# Electron density and collision frequency from the surface resistance of an oxygen discharge

## Data and model

I want the electron density $n$ and the momentum-transfer frequency $\nu$ of an inductive oxygen discharge at 50 Pa, driven at $\omega/2\pi$ = 13.56 MHz. The readings are made for this exercise and rounded as data are. I treat their errors as independent standard deviations.

| Reading | Value |
|---|---|
| Absorbed power flux $S$ | 1.20 ± 0.01 W/cm² |
| Magnetic field amplitude at the surface, $H_0$ | 120.0 ± 0.5 A/m |
| Decay length of that amplitude, $\delta$ | 33.0 ± 0.3 mm |
| Phase lag per unit depth, $b$ | 21.8 ± 0.2 rad/m |

My model is a uniform half-space $z>0$ of cold electrons (mass $m$, charge $-e$) with constant $\nu$, linear response, ions at rest and no static magnetic field. The fields $E_x$ and $H_y$ vary as $e^{i\omega t}$, amplitudes are peak values, and units are SI. With $\omega_p^2=ne^2/\varepsilon_0 m$, I assume $\omega_p\gg\omega,\nu$ and drop the displacement current.

## Forward problem

The electron equation of motion gives the conductivity $\sigma=ne^2/[m(\nu+i\omega)]$. The laws of Faraday and Ampère read $\partial_zE_x=-i\omega\mu_0H_y$ and $-\partial_zH_y=\sigma E_x$. Their decaying solution is $H_y=H_0e^{-\kappa z}$ with $\kappa^2=i\omega\mu_0\sigma$. Setting $\theta=\arctan(\nu/\omega)$ and $C=\cos\theta$, I get

$$\kappa=\frac1\delta+ib=\frac{\omega_p}{c}\sqrt{C}\,e^{i\theta/2}.$$

The surface impedance is $E_x/H_y=i\omega\mu_0/\kappa$, and its real part is the surface resistance

$$R_s=\frac{\omega\mu_0}{|\kappa|}\sin\frac\theta2=\omega\mu_0\frac{c}{\omega_p}\left(1+\frac{\nu^2}{\omega^2}\right)^{1/4}\sin\left(\frac12\arctan\frac\nu\omega\right).$$

For $\nu\ll\omega$ this tends to $\mu_0c\nu/2\omega_p$. The time-averaged Poynting flux into the plasma is $S=R_sH_0^2/2$, so my readings give $R_s$ = 1.67 Ω.

I write $s_y$ for the relative standard deviation of $y$ and propagate errors to first order. Then $s_R=(s_S^2+4s_H^2)^{1/2}$ = 1.2 %. Since $R_s$ is one number and I have two unknowns, I pair it first with $\delta$ and then with $b$.

## Inversion with the decay length

From $1/\delta=|\kappa|\cos(\theta/2)$, the density cancels in the ratio

$$u\equiv\frac{2R_s}{\omega\mu_0\delta}=\sin\theta .$$

There is one solution for $0<u<1$ and none for $u\ge1$. Using $C=\sqrt{1-u^2}$ and $|\kappa|^2=\mu_0ne^2C/m$, I find

$$\nu=\frac{\omega u}{C},\qquad n=\frac{2m}{\mu_0e^2\delta^2\,C(1+C)}.$$

The data give $u$ = 0.943, hence $\nu/\omega$ = 2.8, $\nu$ = 2.4 × 10⁸ s⁻¹ and $n$ = 1.2 × 10¹⁷ m⁻³.

For the errors I use $d\ln u=d\ln R_s-d\ln\delta$ and $d\ln C=-(u^2/C^2)\,d\ln u$, which lead to

$$d\ln\nu=A\,(d\ln R_s-d\ln\delta),\qquad A=\frac1{C^2}=1+\frac{\nu^2}{\omega^2},$$

$$d\ln n=B\,d\ln R_s-(B+2)\,d\ln\delta,\qquad B=\frac{(1-C)(1+2C)}{C^2}.$$

Here $A$ = 9.1 and $B$ = 10. Adding the independent contributions in quadrature gives $s_\nu$ = 14 % and $s_n$ = 16 %. Both amplification factors, $A$ and $B$, diverge as $1/C^2$ when $u$ approaches 1.

The curvature of $\nu(u)$ skews the interval. Moving $u$ down and up by one standard deviation in the full formula gives $\nu$ = 2.15 × 10⁸ and 2.83 × 10⁸ s⁻¹, with the larger shift upward. The boundary $u=1$, where the inferred $\nu$ diverges, is 4.0 standard deviations away.

The two errors have the correlation coefficient

$$\rho=\frac{A\,[B s_R^2+(B+2)s_\delta^2]}{s_\nu s_n},$$

equal to 0.996. They therefore largely cancel in the dc conductivity $\sigma_0=ne^2/m\nu$. Since $B-A=1/C-2$,

$$d\ln\sigma_0=\left(\frac1C-2\right)d\ln R_s-\frac1C\,d\ln\delta ,$$

and I obtain $\sigma_0$ = 13.7 S/m with an error of 3.0 %.

## Inversion with the phase lag

From $b=|\kappa|\sin(\theta/2)$, the density cancels in the product

$$w\equiv\frac{2R_sb}{\omega\mu_0}=1-\cos\theta ,$$

whose slope in $\theta$ stays finite and nonzero at $\pi/2$. For $0<w<1$ I now take $C=1-w$, and $|\kappa|^2=\omega\mu_0b/R_s$ gives

$$\nu=\omega\frac{\sqrt{1-C^2}}{C},\qquad n=\frac{m\omega b}{e^2R_sC}.$$

With $d\ln C=-(w/C)(d\ln R_s+d\ln b)$, the errors carry through as

$$d\ln\nu=\frac{d\ln R_s+d\ln b}{C(1+C)},\qquad d\ln n=\left(\frac1C-2\right)d\ln R_s+\frac1C\,d\ln b .$$

At equal $\theta$, the amplification for $\nu$ is $A$ multiplied by $C/(1+C)$, a factor below one half. For $\nu\gg\omega$ it grows as $\nu/\omega$, whereas $A$ grows as $\nu^2/\omega^2$.

To compare the two inversions, I plot their amplification factors for $\nu$, $A$ and $1/[C(1+C)]$, which depend only on $\nu/\omega$. They level off at 1 and 1/2 for $\nu\ll\omega$ and draw apart once $\nu$ exceeds $\omega$. At the marked value from the first inversion, $\nu/\omega$ = 2.8, the relative errors of the data are multiplied by 9.1 with the decay length but only by 2.3 with the phase lag.

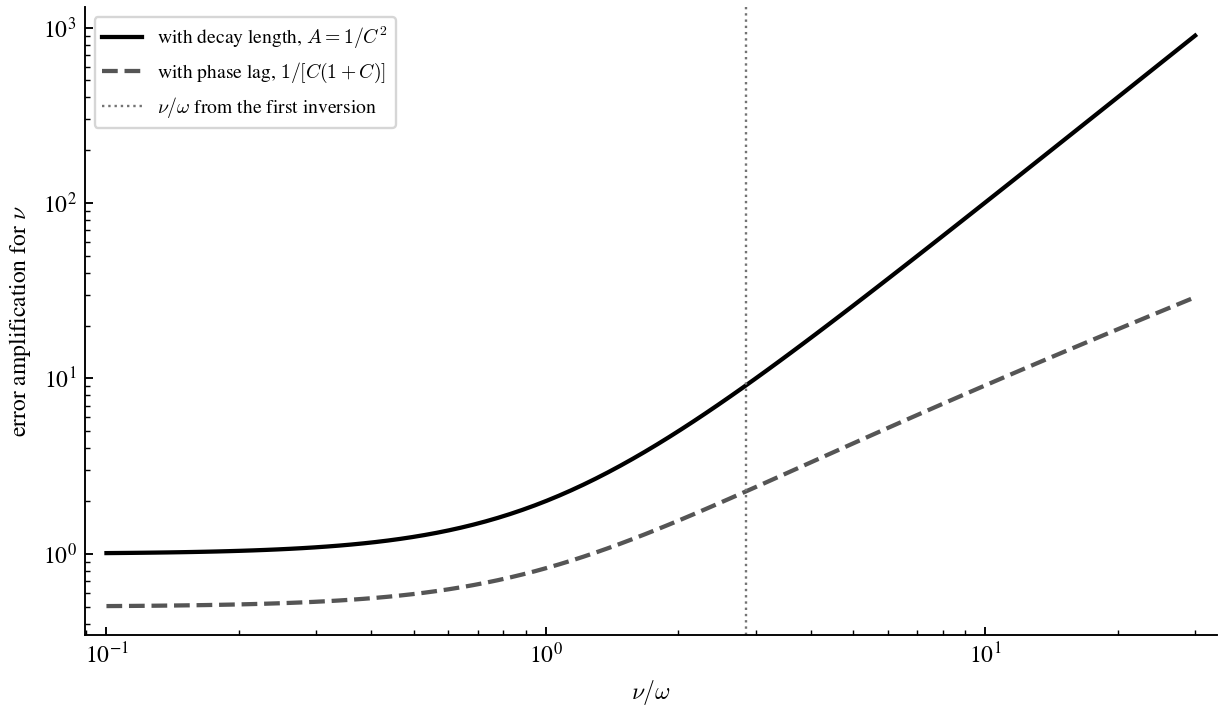

The data give $w$ = 0.679, and I adopt the resulting pair because its errors are smaller:

- $n$ = 1.23 × 10¹⁷ m⁻³, with $s_n$ = 3.1 %;
- $\nu$ = 2.51 × 10⁸ s⁻¹, with $s_\nu$ = 3.5 %.

## Checks and consequence

This pair predicts $\delta=\tan(\theta/2)/b$ = 32.9 mm, within one standard deviation of the reading, which the second inversion did not use. It also meets my premise: $\omega_p/\nu$ = 79 with $\nu>\omega$, and the ratio of displacement to conduction current, $\omega\sqrt{\omega^2+\nu^2}/\omega_p^2$, is 5.8 × 10⁻⁵.

For an ideal gas at pressure $p$ and an assumed temperature $T_g$ = 600 K, the model's momentum-transfer rate coefficient is $K=\nu k_BT_g/p$ = 4.2 × 10⁻¹⁴ m³/s. It is proportional to the assumed $T_g$ and, at fixed $p$ and $T_g$, carries the relative error of $\nu$.